# Levinson relation: how a hydrogenated polysilicon channel responds

## Question

An n-channel thin-film transistor has a laser-crystallised silicon channel that has been hydrogenated in a plasma. It is biased in the linear regime at fixed drain voltage. One quantity is changed at a time:

1. the hydrogenation is undone, so the boundary trap density rises;
2. the film thickness is doubled;
3. the gate capacitance per area is doubled;
4. the gate overdrive is doubled;
5. the temperature is raised.

For each change: does the drain current rise or fall, by what factor, and what happens to the plot of $\ln(I_D/V)$ against $1/V$?

## Model and conventions

- $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the channel, $t$ its thickness.
- $C_{ox}$ is the gate capacitance per area. The overdrive $V$ is defined by the induced electron charge per area, $C_{ox}V$, trapped electrons included.
- $V$ is held fixed unless it is itself the change. If the threshold moves, the gate voltage follows it.
- The gate charge is represented by a uniform positive background of density $qn$ across the film:

$$n=\frac{C_{ox}V}{qt}.$$

- Grain boundaries stand perpendicular to the current. Each holds $N_t$ trapped electrons per boundary area. All traps are filled, so $N_t$ does not depend on $V$ or $T$.
- Hydrogenation enters as a change of $N_t$ alone.
- The electrons are non-degenerate, and the film mobility is $\mu_0e^{-E_B/kT}$, with $E_B$ the boundary barrier.
- $\mu_0\propto T^{-m}$. It does not depend on $V$, $N_t$, $t$ or $C_{ox}$.
- $V_D\ll V$, so $V$ is taken as uniform along the channel.

## Derivation

**Depletion width.** Each boundary empties a layer of width $x_d$ on both sides. Neutrality requires

$$2nx_d=N_t .$$

The layers of neighbouring boundaries must not meet: $2x_d<L_g$, with $L_g$ the grain size.

**Barrier.** Let $x$ be the distance from the boundary. Gauss's law, with zero field at $x_d$, gives the slope of the electron energy $U$:

$$\frac{dU}{dx}=-\frac{q^2n}{\varepsilon}(x_d-x),\qquad 0<x<x_d .$$

Integration from the boundary to the edge of the layer gives

$$E_B=\frac{q^2n x_d^2}{2\varepsilon}=\frac{q^2N_t^2}{8\varepsilon n}.$$

More carriers mean a lower barrier: the trapped charge is fixed, and a denser background screens it over a shorter distance.

**Current.** The sheet charge is $C_{ox}V$ and the field along the channel is $V_D/L$. With $n$ inserted in $E_B$,

$$I_D=\mu_0C_{ox}\frac WL\,V\,V_D\,e^{-V_0/V},\qquad V_0=\frac{q^3N_t^2t}{8\varepsilon kT\,C_{ox}} .$$

**Levinson plot.** Take numerical values in fixed units inside the logarithm:

$$\ln\frac{I_D}{V}=\ln\!\left(\mu_0C_{ox}\frac WL V_D\right)-\frac{V_0}{V}.$$

The slope against $1/V$ is $-V_0$, hence

$$N_t=\sqrt{\frac{8\varepsilon kT\,C_{ox}V_0}{q^3t}} .$$

## Prediction by reasoning

Every current response contains the barrier in units of $kT$,

$$B=\frac{E_B}{kT}=\frac{V_0}{V}.$$

**1. Hydrogenation undone.** $N_t$ rises. The depletion layer widens in proportion to $N_t$, and so does the field at the boundary. The barrier therefore grows as $N_t^2$. Current falls; the plot becomes steeper; its intercept stays.

**2. Thicker film.** The gate induces the same charge per area. Spread over twice the thickness, it has half the density. The barrier doubles. Current falls, although the cross-section has grown. The plot becomes steeper; its intercept stays.

**3. Larger $C_{ox}$.** Two effects act in the same direction: twice the charge carries current, and the barrier is halved. Current more than doubles. The plot becomes flatter and its intercept rises.

**4. Larger overdrive.** $I_D$ contains $C_{ox}$ and $V$ only through the product $C_{ox}V$. The current factor is that of change 3. The plot itself does not move: the operating point shifts along the same line.

**5. Higher temperature.** Two effects oppose each other. More electrons pass the barrier, but $\mu_0$ falls. The sign depends on $B$: a high barrier favours a rise, a low barrier a fall.

Small changes follow from logarithmic derivatives of $I_D$:

| Quantity $p$ | $\partial\ln I_D/\partial\ln p$ |
|---|---|
| $N_t$ | $-2B$ |
| $t$ | $-B$ |
| $C_{ox}$ | $1+B$ |
| $V$ | $1+B$ |
| $T$ | $B-m$ |

For a small temperature step the current rises if $B>m$ and falls if $B<m$.

## Prediction by calculation

**Operating point.** $T=$ 300 K, $V=$ 5 V, $V_D=$ 0.1 V, $t=$ 50 nm, $C_{ox}=$ 5 × 10⁻⁴ F/m², $W/L=$ 2.

**Assumed parameters of the model channel.**

- trap density after hydrogenation: $N_t=$ 10¹² cm⁻²;
- trap density without hydrogenation: $N_t'=$ 1.5 × 10¹² cm⁻²;
- relative permittivity: $\varepsilon_r=$ 12;
- mobility prefactor at the starting temperature: $\mu_0=$ 100 cm²/(V s);
- its temperature exponent: $m=$ 1.5;
- grain size: $L_g=$ 300 nm.

**Starting state.**

- carrier density: $n=$ 3.12 × 10¹⁷ cm⁻³
- depletion width on each side: $x_d=$ 16.0 nm
- barrier: $E_B=$ 60.4 meV
- slope parameter: $V_0=$ 11.7 V
- barrier in units of $kT$: $B=$ 2.34
- drain current: $I_D=$ 4.83 × 10⁻⁷ A

The changes are finite, so the full exponentials are used. A prime marks the changed value.

**1. Hydrogenation undone.** With $r=N_t'/N_t=$ 1.50,

$$\frac{I_D'}{I_D}=e^{-B(r^2-1)} .$$

The factor is 0.0539. Read in the other direction, hydrogenation multiplies the current by 18.5.

The first-order estimate of $\ln(I_D'/I_D)$ is $-2B(r-1)=$ −2.34. The full value is −2.92. The difference is $-B(r-1)^2$, since $r^2-1=2(r-1)+(r-1)^2$.

**2. Thickness doubled.** $B$ becomes $2B$:

$$\frac{I_D'}{I_D}=e^{-B}.$$

The factor is 0.0967. Here the exponent grows by $B$; in change 1 it grows by $(r^2-1)B$, with $r^2-1=$ 1.25. Losing the hydrogenation therefore costs more current than doubling the thickness.

**3. Capacitance doubled.** The prefactor doubles and $B$ becomes $B/2$:

$$\frac{I_D'}{I_D}=2e^{B/2}.$$

The factor is 6.43. The charge contributes 2, the lower barrier 3.22.

**4. Overdrive doubled.** The same expression applies, and the factor is again 6.43.

**5. Temperature raised to 350 K.** $B$ becomes $BT/T'$:

$$\frac{I_D'}{I_D}=\left(\frac{T'}{T}\right)^{-m}\exp\!\left[B\left(1-\frac T{T'}\right)\right].$$

The mobility prefactor contributes 0.794, the barrier term 1.40. Their product is 1.11: the current rises.

The sign can be reversed by the gate. Setting the ratio to 1 gives the overdrive at which the current is equal at both temperatures:

$$V_\times=V_0(T)\,\frac{1-T/T'}{m\ln(T'/T)} .$$

Here $V_\times=$ 7.22 V. Below it, heating raises the current; above it, heating lowers the current. At twice the starting overdrive the same heating gives the factor 0.938.

$\ln(I_D/V)$ is plotted against $1/V$ for the starting state and for changes 1, 2, 3 and 5, each made alone with all other parameters held at their starting values, including $V_D=$ 0.1 V; the vertical line marks the starting overdrive of 5 V. Undoing the hydrogenation and doubling the thickness steepen the line about the same intercept, while doubling the capacitance flattens it and raises the intercept. Heating also flattens the line but lowers its intercept, so that it crosses the starting line at $1/V_\times=$ 0.139 V⁻¹.

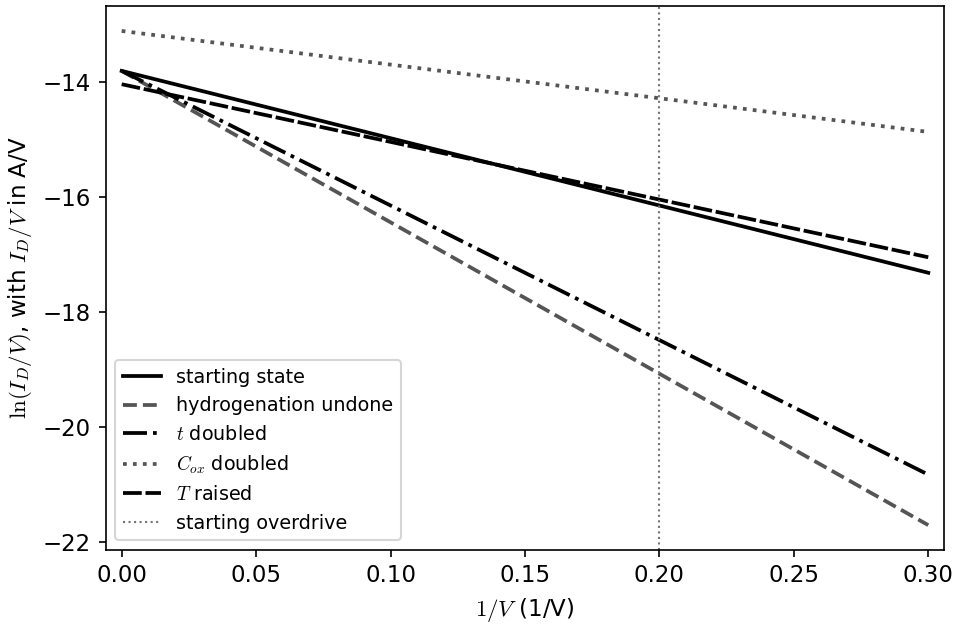

## Summary of responses

The third column is the factor on the magnitude of the slope, $V_0'/V_0$. The last column is the shift of the intercept of $\ln(I_D/V)$.

| Change | $I_D'/I_D$ | $V_0'/V_0$ | Intercept shift |
|---|---|---|---|
| Hydrogenation undone | 0.0539 | 2.25 | 0 |
| $t$ doubled | 0.0967 | 2 | 0 |
| $C_{ox}$ doubled | 6.43 | 1/2 | 0.693 |
| $V$ doubled | 6.43 | 1 | 0 |
| $T$ raised | 1.11 | 0.857 | −0.231 |

## Two compensations

**By thickness.** Changes 1 and 2 leave the same signature: a steeper line through the same intercept. The current depends on the two quantities through $N_t^2t$. A film without hydrogenation carries the original current at the same $V$ if

$$t'=t\left(\frac{N_t}{N_t'}\right)^2 .$$

This gives $t'=$ 22.2 nm.

The slope therefore yields $N_t$ only together with a known $t$. If the thickness has doubled but the old value is inserted, the inferred trap density is too high by the factor $\sqrt2$.

**By overdrive.** Keep the thickness and raise $V$ until the current lost with the hydrogenation is restored. The condition is

$$V'e^{-r^2V_0/V'}=Ve^{-V_0/V}.$$

Put $w=r^2V_0/V'$. Then $we^w=r^2Be^B$, and with the principal branch $W_0$ of the Lambert function

$$V'=\frac{r^2V_0}{W_0\!\left(r^2Be^{B}\right)} .$$

The result is $V'=$ 8.99 V. The ratio $V'/V=$ 1.80 is smaller than $r^2=$ 2.25. Restoring the old barrier would require the full factor $r^2$ in overdrive. Restoring the current requires less, because the added charge also conducts.

## Answer

Undoing the hydrogenation or thickening the film lowers the current through a higher barrier. A larger capacitance or overdrive raises it through more charge and a lower barrier. Heating raises it at the starting overdrive and lowers it above $V_\times$. The sizes are those of the table, for the assumed parameters and the stated premises.